Longitudinal piezoelectric response as a function of crystal direction

Conventions I keep throughout. Axes x1, x2, x3 are orthonormal and fixed to the crystal, and repeated tensor indices are summed over 1, 2, 3. The response is linear and the strains are small. At zero stress a field E produces the strain S_jk = d_ijk E_i, with d_ijk = d_ikj. In contracted notation the shear strains are S4 = 2S23, S5 = 2S13, S6 = 2S12, so that d14 = 2d123, d15 = 2d113, d26 = 2d212, and so on. A direction is the unit vector n = (sin θ cos φ, sin θ sin φ, cos θ), with θ measured from x3.

PROBLEM 1. What a plate measures

A plate of thickness L has its faces normal to n. It is laterally unbounded, free of stress, and carries electrodes that add no stiffness. A voltage V makes a uniform field of size V/L along +n. By how much does the thickness change, and which combination of the d_ijk decides it? Does the same combination govern the charge produced by a pull along n?

Solution

The electrodes are equipotentials, so the field has no component along the faces: E_i = E n_i with E = V/L. The strain is then S_jk = E d_ijk n_i.

Next I need the thickness. Write the displacement as u_j = e_jk x_k, where e is the strain S plus an antisymmetric part, a small rigid rotation. I choose that rotation so that the faces keep their orientation. A point on the upper face is L n plus a vector s lying in the face. With this choice s contributes nothing to the normal displacement, and I am left with

n·u = L n_j e_jk n_k = L n_j S_jk n_k.

The antisymmetric part has dropped out, since it is contracted with the symmetric product n_j n_k. Hence

ΔL / L = d*(n) E,  d*(n) = d_ijk n_i n_j n_k,

and, because E L = V,

ΔL = d*(n) V.

The thickness has cancelled. The coefficient d*(n) is what one would call d33 in axes turned so that the new x3 lies along n.

For the reverse experiment I hold E = 0 and pull along n with the uniaxial stress T_jk = T n_j n_k. The direct effect, D_i = d_ijk T_jk, has the same coefficients by a Maxwell relation. The normal component is D_i n_i = d*(n) T. So one function of direction governs both experiments.

For calculations I write the contraction out. The mixed products occur twice, and the factor 2 is already inside S4, S5 and S6:

d*(n) = Σ_i n_i (d_i1 n1² + d_i2 n2² + d_i3 n3² + d_i4 n2n3 + d_i5 n1n3 + d_i6 n1n2).

No further factors of two are needed. I also note that d*(−n) = −d*(n), because three components of n are multiplied together.

PROBLEM 2. Which coefficients survive in the tetragonal class C4v and the hexagonal class C6v

Put x3 along the polar axis and x1, x2 along the normals of two perpendicular mirror planes. Find the independent coefficients.

Solution

A symmetry operation R must leave the tensor unchanged: R_il R_jm R_kn d_lmn = d_ijk.

The mirror x1 → −x1 multiplies a component by −1 for every index 1. Components with an odd number of 1s therefore vanish. The mirror x2 → −x2 does the same for the index 2. With three indices in all, the number of 3s must be odd, and the survivors are

d311, d322, d333, d113 = d131, d223 = d232.

Now the rotation axis. I collect the survivors with one index 3 in two diagonal 2×2 blocks, diag(d311, d322) and diag(d113, d223). A rotation Q about x3 by an angle α must leave each block unchanged. For a block diag(p, q), the rotated block has the off-diagonal element (p − q) sin α cos α.

In C6v I take α = π/3. The factor sin α cos α is not zero, so p = q. In C4v I take α = π/2. The off-diagonal element then says nothing, but the rotation exchanges the two diagonal elements, and again p = q.

Both classes therefore have the same contracted coefficients:

d31 = d32, d33, d15 = d24, all others zero.

With p = q both blocks are multiples of the unit matrix. The tensor is then unchanged by a rotation about x3 through any angle, so the remaining operations of the two groups impose nothing more. Three independent coefficients remain.

PROBLEM 3. The response surface of C4v and C6v

Find d*(n) for these classes, and identify the strain that carries d15 into a longitudinal measurement.

Solution

I apply E along n. Its components are E n1, E n2 and E cos θ, and the strains are

S11 = S22 = d31 E cos θ
S33 = d33 E cos θ
2S13 = d15 E n1
2S23 = d15 E n2
S12 = 0.

The elongation along n is

S_nn = S11 n1² + S22 n2² + S33 n3² + 2S13 n1n3 + 2S23 n2n3.

The first two terms give d31 E cos θ sin²θ, because n1² + n2² = sin²θ. The third gives d33 E cos³θ. The last two give d15 E (n1² + n2²) cos θ. Dividing by E,

d*(θ) = cos θ [d33 cos²θ + (d31 + d15) sin²θ].

The azimuth φ has dropped out, in the tetragonal class as well as in the hexagonal one.

The route of d15 is now visible. The transverse part of the field, E sin θ, shears the crystal in the plane that contains n and x3. That shear lengthens a line lying between the two axes, which supplies the further factor sin θ cos θ. The contribution vanishes at θ = 0, where there is no transverse field, and at θ = π/2, where the shear does not lengthen the line along n.

From the surface alone I can extract d33 and the sum d31 + d15. Two crystals that differ in d31 and d15 but share the sum have the same d*(θ), so longitudinal measurements cannot separate the two.

PROBLEM 4. When is the polar axis not the best direction?

Take d33 > 0 and write B = d31 + d15. Find the largest d* over all directions.

Solution

With x = cos θ the surface becomes a cubic,

f(x) = B x + (d33 − B) x³,  −1 ≤ x ≤ 1,

with derivative f′(x) = B + 3(d33 − B) x². Since f is odd, the largest f on the whole interval equals the largest |f| on 0 ≤ x ≤ 1. I go through the values of B.

Case 0 ≤ B ≤ (3/2) d33. The derivative is linear in x². Its end values are B at x = 0 and 3d33 − 2B at x = 1, and neither is negative. So f rises from 0 to d33, and the polar axis gives the maximum.

Case B > (3/2) d33. The derivative is positive at x = 0 and negative at x = 1. It vanishes at

x0 = cos θ0 = √( B / [3(B − d33)] ).

The function rises to x0 and then falls to f(1) = d33. The maximum is therefore off the axis and larger than d33. For its value I use (B − d33) x0² = B/3:

d*max = B x0 − (B/3) x0 = (2/3) B x0.

Case B < 0. The function first falls to a negative minimum at the same x0 and then rises to d33. By oddness, the direction opposite to that minimum has the positive response (2/3)|B| x0. With b = |B|/d33 this exceeds d33 if

(2b/3) √( b / [3(1 + b)] ) > 1.

The left side grows with b and equals 1 at b = 3. So a second off-axis regime begins at B < −3 d33, with its maximum at cos θ = −x0.

The summary for d33 > 0 is this. The maximum lies off the polar axis when d31 + d15 > (3/2) d33, or when d31 + d15 < −3 d33. Between these bounds the polar axis gives the largest response. If d33 is negative, I reverse x3, which changes the sign of all three coefficients, and use the same result.

PROBLEM 5. How a small orientation error enters

Expand d* for a plate cut near the polar axis, and for one cut near the off-axis maximum of the case B > (3/2) d33.

Solution

Near the axis, x = 1 − θ²/2 to second order. Then f(x) = f(1) − f′(1) θ²/2, and with f′(1) = 3d33 − 2B,

d*(θ) ≈ d33 + (B − (3/2) d33) θ²,  θ in radians.

The bracket changes sign at the threshold of Problem 4. Above it, the polar axis is a local minimum of the response, and a small tilt in any azimuth increases d*.

Near the maximum I set θ = θ0 + δ. Since f′(x0) = 0, the second derivative with respect to θ reduces to f″(x0) sin²θ0, where f″(x0) = −6(B − d33) x0. Therefore

d*(θ0 + δ) ≈ d*max − 3(B − d33) x0 sin²θ0 δ².

Both errors are of second order in the tilt, with opposite signs.

PROBLEM 6. A cubic crystal without a polar axis

In class −43m the axes x1, x2, x3 lie along the cube edges. Find d*(n) and its largest value for d14 > 0.

Solution

The class contains a twofold rotation about each cube edge. The one about x1 reverses x2 and x3, so the indices 2 and 3 together must occur an even number of times. With three indices in all, the index 1 then occurs an odd number of times. The other two rotations say the same of 2 and of 3. Three odd numbers that add up to 3 are all equal to 1, so each index occurs once.

The threefold rotation about [111] permutes the axes cyclically and makes d123, d231 and d312 equal. In contracted form d14 = d25 = d36. The expression from Problem 1 has three equal terms:

d*(n) = 3 d14 n1n2n3.

The response vanishes whenever n lies in a cube plane, hence along [001] and along [110]. For the maximum I use the inequality of arithmetic and geometric means. The squares n1², n2², n3² add up to 1, so their product is at most (1/3)³, with equality when they are equal. Hence |n1n2n3| ≤ 1/(3√3), and

d*max = d14/√3 along [111].

The same value occurs along the body diagonals with two negative components. The four opposite directions have −d14/√3.

Here no diagonal coefficient d11, d22 or d33 exists in the cube axes, yet a plate cut normal to [111] changes its thickness. The whole longitudinal effect comes from shear coefficients.

PROBLEM 7. A trigonal crystal

In class 32 put the threefold axis along x3 and a twofold axis along x1. Find d*(n).

Solution

Listing components would work, but I prefer to use d* itself. It is a real cubic polynomial in n, and it takes equal values at n and Rn for every symmetry operation R.

Let w = n1 + i n2, with complex conjugate w̄. Any cubic polynomial is a sum of products of three factors chosen from w, w̄ and n3. The threefold rotation multiplies w by exp(2πi/3) and w̄ by the conjugate factor. The unchanged products are w³, w̄³, w w̄ n3 and n3³. The real polynomials built from them are combinations of

Re w³, Im w³, |w|² n3, n3³.

The twofold rotation about x1 reverses n2 and n3, so it turns w into w̄. It changes the sign of the last three expressions, which must therefore be absent. What remains is a multiple of Re w³ = sin³θ cos 3φ. At n = (1, 0, 0) this equals 1 while d* = d11, which fixes the factor:

d*(n) = d11 sin³θ cos 3φ.

The class also permits a coefficient d14, with d25 = −d14. It has to cancel here, and I check that it does. Its terms in the expression of Problem 1 are n1 d14 n2n3 − n2 d14 n1n3 = 0. The coefficients connected with d11 are d12 = −d11 and d26 = −2d11, and they give

d11 (n1³ − n1n2² − 2n1n2²) = d11 (n1³ − 3n1n2²),

which is Re w³ times d11, as it should be.

The response vanishes along the threefold axis. Its largest size is |d11|, reached in the plane normal to that axis at the six azimuths where cos 3φ = ±1.

PROBLEM 8. Single-domain tetragonal BaTiO3 at room temperature

Consider a free-standing capacitor membrane of single-domain tetragonal BaTiO3. Which orientation of the membrane gives the largest thickness change per volt, and how do low-index faces compare with it?

Solution

Premises first. I treat the crystal as class C4v, with x3 along c and along the polarisation, and I suppose that it stays a single domain under the applied voltage. The compiled lattice constants at 300 K are a = 3.994 Å and c = 4.034 Å (listed by Wikipedia). For the piezoelectric coefficients I use assumed model values:

d33 = 0.09 nm/V
d31 = −0.035 nm/V
d15 = 0.4 nm/V

The responses below are thus those of a model crystal with the lattice of BaTiO3.

Step 1: the criterion. The sum is B = d31 + d15 = 0.365 nm/V, and (3/2) d33 = 0.135 nm/V. B is larger, so Problem 4 puts the maximum off the polar axis.

Step 2: the best angle. From cos θ0 = √(B/[3(B − d33)]) I get cos θ0 = 0.665, or θ0 = 48.3°. The response there is

d*max = (2/3) B cos θ0 = 0.162 nm/V,

which is 1.80 times d33. Since φ does not enter, this value is reached on a whole cone of directions around the polarisation.

Step 3: where it comes from. I split d*max into its three terms:

d33 cos³θ0 = 0.0265 nm/V
d31 cos θ0 sin²θ0 = −0.0130 nm/V
d15 cos θ0 sin²θ0 = 0.148 nm/V

The shear term is larger than the other two together. The d31 term is negative and takes away part of the gain.

The response rises from d33 on the polar axis to its maximum at θ0 and then falls to zero at θ = π/2; the d15 term supplies the rise, while the d33 term only decreases. The curves show d*(θ) and its three terms against the angle from the polarisation, with d33 = 0.09 nm/V, d31 = −0.035 nm/V and d15 = 0.4 nm/V held fixed.

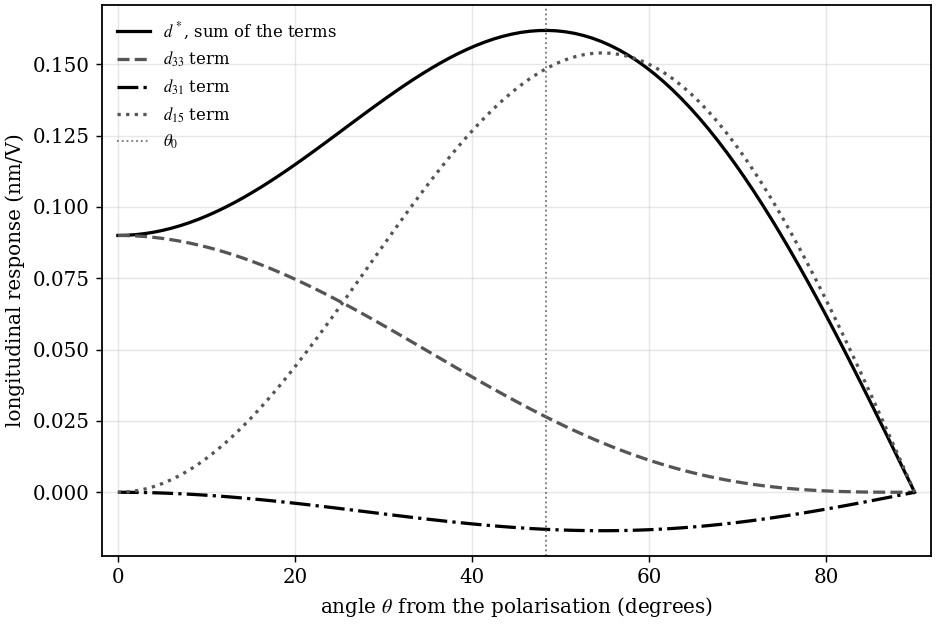

Step 4: low-index faces. A face (hkl) of a tetragonal lattice has its normal along (h/a, k/a, l/c). Its angle to c therefore obeys

tan θ = (c/a) √(h² + k²) / l.

This differs from the angle of the lattice row with the same indices. For (101) the face normal lies at 45.29°, while the row [101] has tan θ = a/c and lies at 44.71°. The field of the membrane follows the face normal, so I use the normals:

(001): θ = 0, d* = 0.09 nm/V
(102): θ = 26.8°, d* = 0.130 nm/V
(101): θ = 45.3°, d* = 0.161 nm/V
(111): θ = 55.0°, d* = 0.157 nm/V
(100): θ = π/2, d* = 0

Of these five faces (101) has the largest response. It falls short of d*max by 0.51 per cent, and (111) by 2.7 per cent.

Step 5: orientation errors. Let the cut be wrong by 5°. For a nominal (001) membrane the full formula gives 0.09174 nm/V, and the expansion of Problem 5 gives 0.09175 nm/V. The error raises the response. Around θ0 the same error lowers it: averaged over the two signs of δ, the loss is 0.00232 nm/V from the full formula and 0.00233 nm/V from the expansion.

Step 6: the membrane. I choose a thickness L = 500 nm and a voltage V = 1 V, with the field along +n. At the best angle the thickness change is

ΔL = d*max V = 0.162 nm,

a strain of 3.24 × 10⁻⁴. For the (001) membrane it is 0.0900 nm. Both changes are smaller than the lattice constant c.

So within this model the answer is a membrane whose normal is tilted by 48.3° from the polarisation, with (101) the best of the listed faces. The deciding inequality is d31 + d15 > (3/2) d33: the shear coefficient is large enough that a tilted field lengthens the crystal along itself more than a field along the polarisation does.